> *I have a spin-orbit coupling $v$ and a gap $g$ between two levels. When may I use $v^2/g$ for the shift, and how do I get that from these plots?*

You need two readings: the coupling from one of the panels (a) to (c), and a safe ratio $g/v$ from panel (d). The curves are for the lowest triplet $T_1$ of a small model with four electrons in four orbitals. It is paired with one other multiplet at a time, and the gap is varied while the coupling stays fixed.

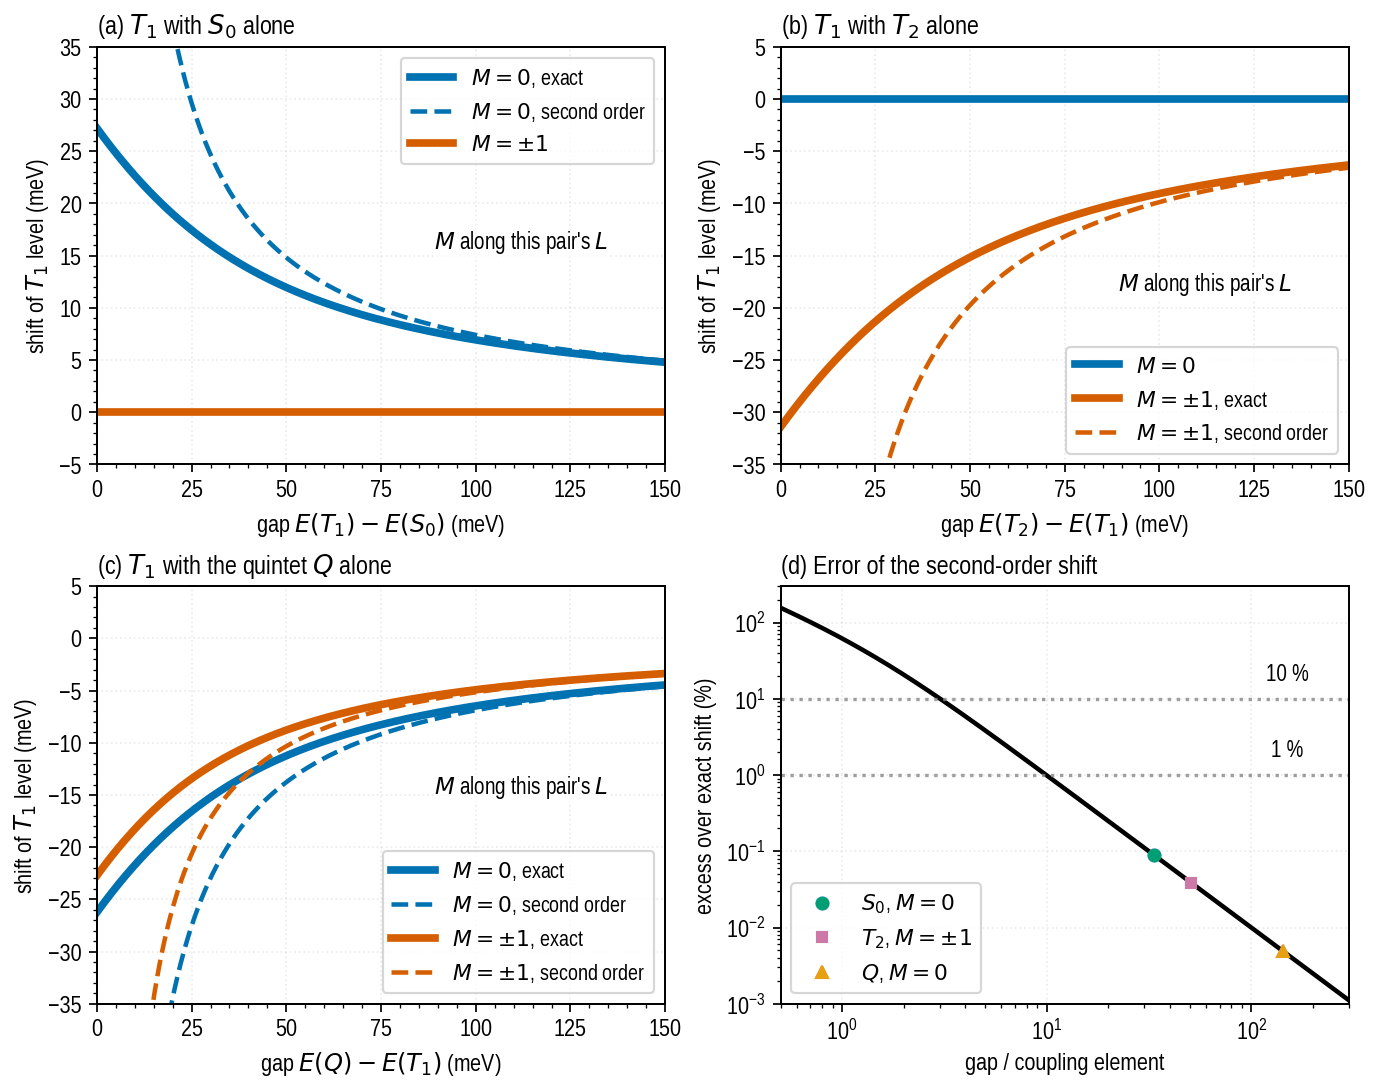

**Get the coupling.** Follow the thick orange curve in (b) to the left edge. At zero gap the exact shift has size $v$, so you can read the coupling straight off the axis.

**Get the range.** In (d), the black curve meets the dotted lines at

- $g \approx 3v$ for a 10 % error,
- $g \approx 10v$ for a 1 % error.

Multiply your reading from (b) by 3. You should land a little short of 100 meV, where the dashed curve lies about 1 meV below the solid one, on a shift of nearly 10 meV. That is the promised 10 %. The 1 % point is off the right edge of the panel.

**Check it without (d).** The exact size of the shift, $p$, obeys $p^2 + gp = v^2$. Divide by $g$:

$$\frac{v^2}{g} = p\left(1 + \frac{p}{g}\right)$$

So the fractional error of the simple formula is just $p/g$, the shift divided by the gap. The formula always overshoots, and you can find by how much from any point on a solid curve.

**Be stricter if you want a splitting.** Look at (c) at a gap of 50 meV. The $M=0$ shift is about 22 % too large in second order, and the $M=\pm1$ shift about 18 %. Now compare the spacing between blue and orange: about 2.5 meV for the solid curves, about 3.5 meV for the dashed ones. That is 40 % too large. The errors don't cancel in the difference; they add:

$$\frac{p_0^2-p_1^2}{g\,(p_0-p_1)} = \frac{p_0+p_1}{g}$$

Here $p_0$ and $p_1$ are the sizes of the two exact shifts. For 10 % accuracy in this splitting you need a gap of about 110 meV, while the $M=0$ shift alone needs only about 80 meV.

**Decide.** The three markers in (d) sit at the model's actual gaps. Take the worst one, the teal circle, and read its error: second order is easily good enough for each of these pairs. That verdict covers one partner at a time. For the full shift of $T_1$ you must still include the other multiplets that couple to it.